# Locating the hottest sheet in a five-sheet transistor stack

A gate-all-around transistor has five stacked nanosheets, each dissipating 20 µW. In this steady-state resistance model no heat leaves through the gate, though in a real device some would. All of it enters the source and drain pillars, which carry it to a sink below the stack and another above. Both sinks end at ambient temperature.

The two pillars together have a resistance $R$ from one sheet level to the next. It is the same at every step, but differs between "bulk" pillars and "confined" ones, where phonons scatter from the pillar walls. Every sheet is hotter than the pillars at its level by the same amount, so the hottest pillar level marks the hottest sheet.

Let $Q$ be the heat flow out through the lower sink. In panel (a), each dashed line joins the two ends of a solid curve.

**1.** Find $Q$ for each of the four stacks. Check two of your values using the other end of the curve.

**2.** Derive a rule that gives the number of the hottest sheet from $Q$ alone. Test it on the four curves.

**3.** Use panel (b) to find $R$ for confined and for bulk pillars. What do the heights in this panel depend on?

**4.** The stack with the 4 K/µW upper sink is rebuilt with confined pillars. Sinks and powers stay the same. By how much do the pillar temperatures at sheets 1 and 4 change?

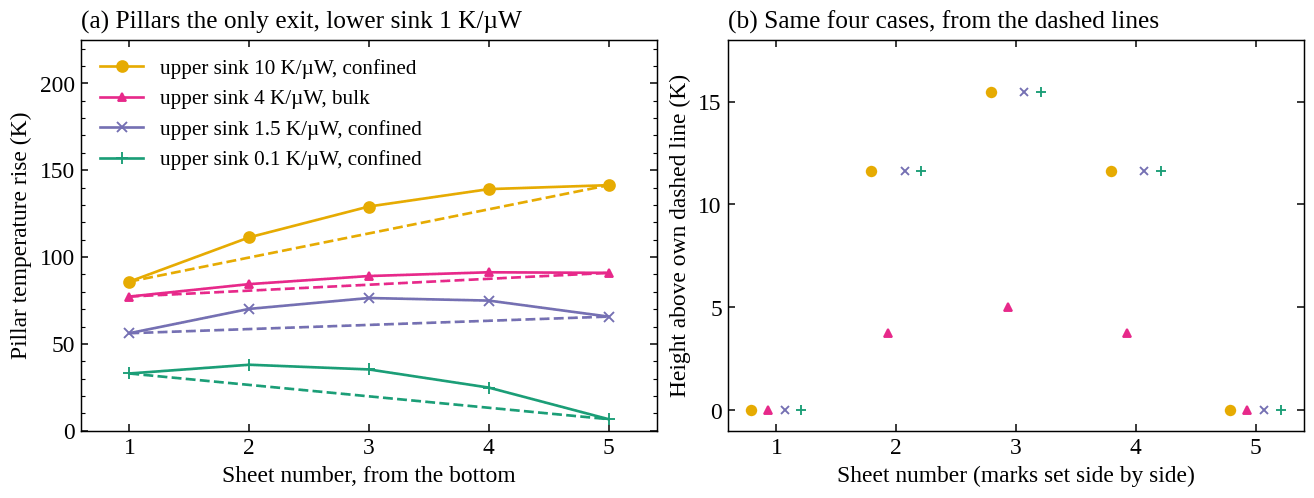

## Solution

**1. The bottom marks are heat meters.** The lower sink has a resistance of 1 K/µW, so the temperature rise at sheet 1, in kelvin, equals $Q$ in microwatts. From the top curve to the bottom one, the readings are about 86, 77, 56 and 33 µW.

The top marks give the rest of the 100 µW. For yellow, $141/10\approx14$ µW leaves upwards, and $86+14=100$. For magenta, $91/4\approx23$ µW, and $77+23=100$.

**2. Counting sheets finds the peak.** Between levels $n$ and $n+1$, the downward flow is $Q$ minus the heat added by the $n$ sheets below. The temperature step is therefore

$$T_{n+1}-T_n=R\,(Q-20n),$$

with $Q$ in µW. The curve climbs as long as $20n<Q$ and falls afterwards. Sheet $n$ is hottest when

$$20(n-1)<Q<20n .$$

Magenta, at 77 µW, lies in the band from 60 to 80, so its maximum is at sheet 4. The drop from there to sheet 5 is small because $Q$ is close to the edge of the band. Yellow lies above 80, so it climbs all the way to sheet 5. Blue and teal fall into the next two bands down, and the highest marks on their solid curves sit where the rule puts them.

$R$ does not appear in the rule: $Q$ and the power per sheet are enough. Because the lower sink's resistance is known here, the bottom mark alone gives $Q$, and so locates the hottest sheet.

**3. The bulge measures the pillars.** At sheet 3, the dashed line stands at the average of the two end temperatures. The height above it is half the difference between the two lower steps and the two upper ones:

$$h_3=\tfrac12R\,[(2Q-60)-(2Q-140)]=40R .$$

$Q$ cancels, and with it every influence of the sinks. This is why three stacks with very different curves in (a) share one set of heights in (b). The heights depend only on the power per sheet and on $R$.

The readings at sheet 3 give

$$R_{\rm conf}\approx\frac{15.5}{40}\approx0.39\ \text{K/µW},\qquad R_{\rm bulk}\approx\frac{5}{40}=0.125\ \text{K/µW}.$$

For equal geometry, confinement has cut the pillar conductivity to about a third. The confined $R$ is an effective value: the phonons' effective mean free path, about 32 nm, exceeds the 15 nm between sheets, so a resistance for each step is an approximation.

**4. The pillars also redirect the heat.** Adding the four steps from bottom to top gives $T_5-T_1=R(4Q-200)$. The sinks require $T_1=Q$ and $T_5=4(100-Q)$. Hence

$$400-5Q=0.39\,(4Q-200)\quad\Rightarrow\quad Q=\frac{478}{6.56}\approx72.9\ \text{µW}.$$

Sheet 1 is now at 72.9 K, about 4 K *cooler* than the magenta mark. Worse pillars have cooled the bottom of the stack: heat from the upper sheets finds the long way down more costly, and more of it leaves through the upper sink.

For sheet 4, add the first three steps:

$$T_4=72.9+0.39\,(3\times72.9-120)\approx111\ \text{K}.$$

That is about 20 K above the magenta mark. Panel (b) accounts for only part of this: at sheet 4, going from the magenta height to the confined one adds about 8 K. The other 12 K comes from the dashed line, which now rises more steeply because its lower end has dropped and its upper end has risen.

The new $Q$ is still between 60 and 80 µW, so sheet 4 remains the hottest. The bulge belongs to the pillars alone, while the line beneath it is set by sinks and pillars together.